# Plan: shrink the nucleus at Z = 130

How does an electron's wave function begin at a point nucleus? For the model charge $Z=130$, beyond the known elements, the Dirac equation allows two beginnings in the $1s$ channel, $a\,r^{\gamma}$ and $b\,r^{-\gamma}$, with $\gamma=\sqrt{1-(Z\alpha)^2}=0.316$. Both have finite norm, so normalization cannot fix $b/a$. The next calculation should let a nucleus of finite radius $R$ fix it, then shrink $R$.

The map shows the two radial components $G$ and $F$ close to a point charge, where mass and energy terms are negligible. Arrows point the way the solution moves as $r$ decreases; their length carries no meaning.

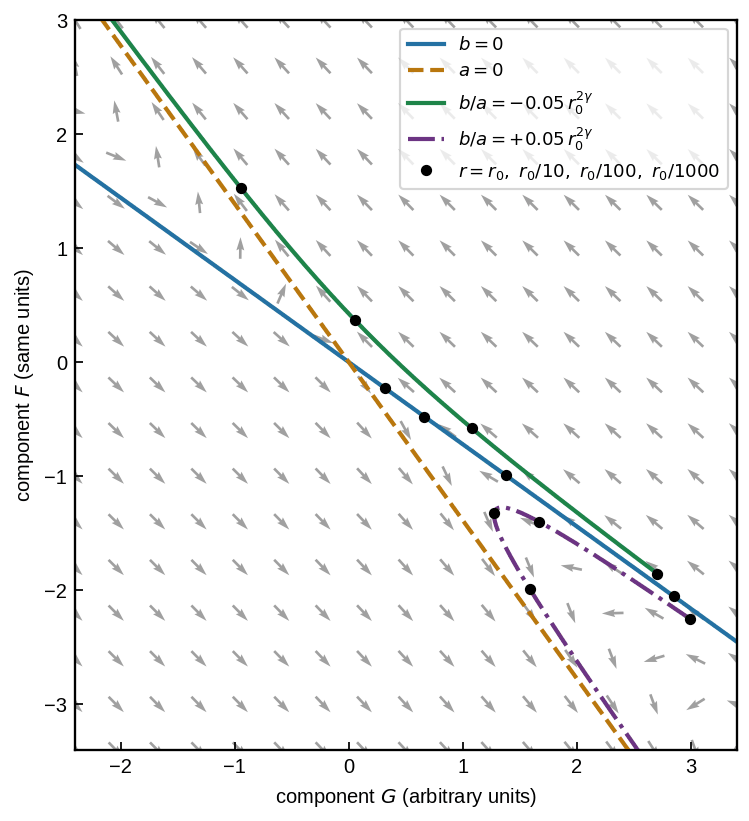

**1. The straight lines give the pure cases.** Inward, the blue solution runs into the origin, while the orange one runs away from it.

**2. The dots give the rate.** Compare $G$ at neighbouring blue dots: each decade in $r$ roughly halves it. The $r^{-\gamma}$ part grows by the same factor, so its weight relative to the $r^{\gamma}$ part rises by $10^{2\gamma}\approx4.3$ per decade.

**3. The curves show what a small admixture does.** On green, the two parts of $G$ have opposite signs, with a ratio of 5% at $r_0$, the lower-right dot. Two decades further in, the ratio is $0.05\times4.3^2\approx0.92$, so $G$ should almost cancel. Check this at the third green dot.

**4. A nucleus adds one more line.** Put all its charge on a thin shell. For small $R$, the interior solution reaches the surface with $F/G\approx-0.34$, whatever the radius. Draw that ray from the origin into the lower right quadrant. It cuts one of the two mixed curves, and that curve has the sign of $b/a$ to expect. The ray also fixes the relative weight of the two parts at the surface, so $b/a\propto R^{2\gamma}$.

## The calculation

- Solve the full one-electron Dirac equation for the $1s$ level at $R=10^{-3},10^{-4},10^{-5},10^{-6}$, in units of $\hbar/mc$.
- Subtract the point-charge level for $b=0$, $E=\gamma mc^2$. Converge energies to $10^{-7}\,mc^2$ or better.
- Repeat with the charge spread evenly through the sphere. This changes the slope of the ray, but that slope still does not depend on $R$ when $R$ is small.

## What would decide it

To first order the level shift is proportional to $-b/a$, so the ray already predicts its direction. Its size should fall by about 4.3 per decade in $R$. The two charge distributions should give parallel lines on a log–log plot, at different heights.

If both do so, the shrinking nucleus selects the blue line, and the interior affects only how far away the level is at a given $R$. A shift that levels off at a nonzero value would instead mean that some $r^{-\gamma}$ part survives the limit.